\section*{Aharonov--Bohm scattering and two anyons}

\paragraph{Setup.}
Charge $q$, mass $\mu$, thin tube of flux $\Phi$, $\alpha=q\Phi/h$, $0<\alpha<1$:
\begin{equation}
H=\frac{\hbar^2}{2\mu}\left[-\partial_r^2-\frac1r\partial_r+\frac{(-i\partial_\varphi-\alpha)^2}{r^2}\right].
\end{equation}
Waves regular at $r=0$ are $J_{|m-\alpha|}(kr)e^{im\varphi}$. Against the free $J_{|m|}$ their phase shifts are
\begin{equation}
\delta_m=\frac{\pi}{2}\bigl(|m|-|m-\alpha|\bigr)=
\begin{cases}+\pi\alpha/2,& m\ge1\\ -\pi\alpha/2,& m\le0.\end{cases}
\end{equation}
Summed as an Abel limit, for $\varphi\neq0$ modulo $2\pi$:
\begin{equation}
S(\varphi)=\sum_m(e^{2i\delta_m}-1)e^{im\varphi}=-\frac{\sin(\pi\alpha)\,e^{i\varphi/2}}{\sin(\varphi/2)}.
\label{eq:S}
\end{equation}

Two anyons: $\mu$ is the reduced mass, $(r,\varphi)$ the relative coordinate, and the same $H$ acts on even $\psi$. Then $e^{-i\alpha\varphi}\psi$ gains $e^{-i\pi\alpha}$ under $\varphi\to\varphi+\pi$. With $m=2n$, the sign of $\delta_m$ depends on $n\ge1$ or $n\le0$, so the even sum is $S(2\varphi)$. Take $\alpha=1/3$ and an assumed relative wave number $k=$ 0.05 nm$^{-1}$.

Convention: the incident wave is $e^{ikx}+e^{-ikx}$, and either particle counts at $\varphi$. Each collision appears at $\varphi$ and $\varphi+\pi$, so the transport cross section uses the weight $1-\cos^2\varphi$ over $0<\varphi<\pi$.

\paragraph{Wrong attempt.}
``A cross section is an area, so the amplitude is a length, supplied by $1/k$:''
\begin{equation}
f_{\rm w}=\frac{2}{\sqrt{2\pi}\,k}\,S(2\varphi)\qquad\text{(wrong)}
\label{eq:wrong}
\end{equation}
\begin{equation}
\sigma_{\rm w}=\int_0^\pi\sin^2\varphi\,|f_{\rm w}|^2\,d\varphi=\frac{2\sin^2(\pi\alpha)}{k^2}\qquad\text{(wrong)}
\end{equation}
This gives 600 nm$^2$.

\paragraph{Symptom.}
For areal density $n$ and relative speed $v$, the weighted collision rate $nv\sigma$ must be an inverse time. Here $nv\sigma_{\rm w}$ is a length per time.

\paragraph{Faulty line.}
Equation~\eqref{eq:wrong}. In the plane the scattered current crosses an arc $r\,d\varphi$, and the incident current density is a rate per length. Their ratio is a length.

\paragraph{Mended derivation.}
Use $e^{ikx}=\sum_m i^{|m|}J_{|m|}(kr)e^{im\varphi}$ and replace $J_{|m|}$ by $e^{i\delta_m}J_{|m-\alpha|}$, which keeps the incoming part of each wave. Termwise at large $r$, the outgoing change is $f\,e^{ikr}/\sqrt r$ with
\begin{equation}
f(\varphi)=\frac{e^{-i\pi/4}}{\sqrt{2\pi k}}\,S(\varphi).
\end{equation}
The current through the arc is $(\hbar k/\mu)|f|^2d\varphi$. Division by $\hbar k/\mu$ gives, for the single charge,
\begin{equation}
\frac{d\sigma}{d\varphi}=\frac{\sin^2(\pi\alpha)}{2\pi k\sin^2(\varphi/2)},\qquad
\int_0^{2\pi}(1-\cos\varphi)\frac{d\sigma}{d\varphi}\,d\varphi=\frac{2\sin^2(\pi\alpha)}{k}.
\end{equation}
For the anyons the amplitudes add:
\begin{equation}
f(\varphi)+f(\varphi+\pi)=\frac{2e^{-i\pi/4}}{\sqrt{2\pi k}}\,S(2\varphi),
\end{equation}
\begin{equation}
\frac{d\sigma_{\rm s}}{d\varphi}=\frac{2\sin^2(\pi\alpha)}{\pi k\sin^2\varphi}\quad(\varphi\ne0,\pi),
\end{equation}
\begin{equation}
\sigma_{\rm t}=\int_0^\pi\sin^2\varphi\,\frac{d\sigma_{\rm s}}{d\varphi}\,d\varphi
=\frac{2\sin^2(\pi\alpha)}{k}=\frac{3}{2k}.
\end{equation}
The model value is 30 nm.

The plot below shows both differential cross sections against the angle for $\alpha=1/3$ and $k=$ 0.05 nm$^{-1}$. The single-charge curve falls steadily away from the forward direction, whereas the anyon curve is symmetric about $\varphi=\pi/2$ and rises towards both ends. Its minimum, 9.55 nm at $\varphi=\pi/2$, is twice the single-charge value at that angle.

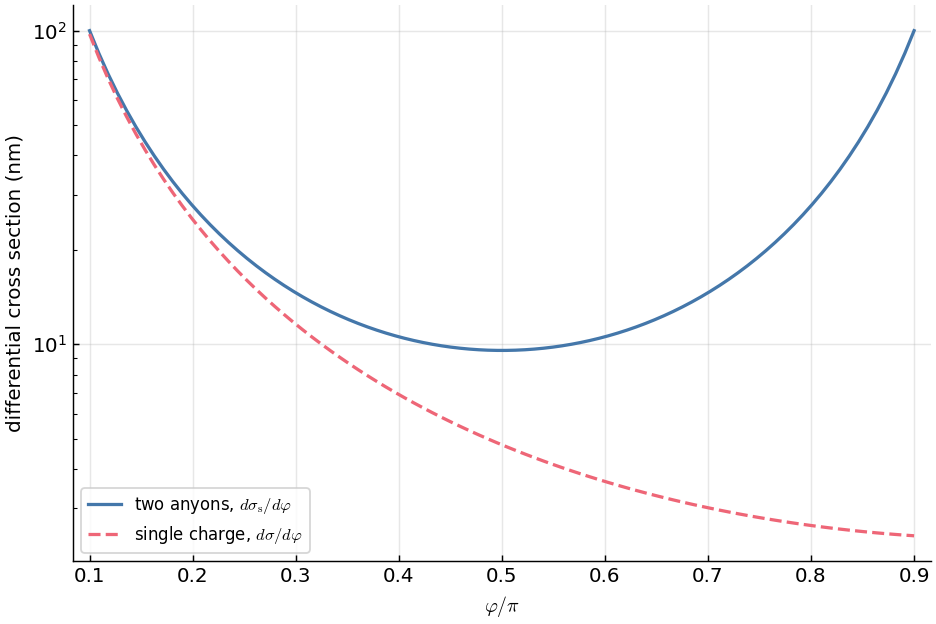

\paragraph{Size of the error.}
The ratio $\sigma_{\rm w}/\sigma_{\rm t}=1/k$ is a length: its number is 20 in nanometres and 200 in \aa ngstr\"oms. A unit-free measure is the change from $k$ to $2k$: $\sigma_{\rm t}$ falls by a factor 2, $\sigma_{\rm w}$ by a factor 4. The wrong formula thus predicts half the correct ratio $\sigma(2k)/\sigma(k)$.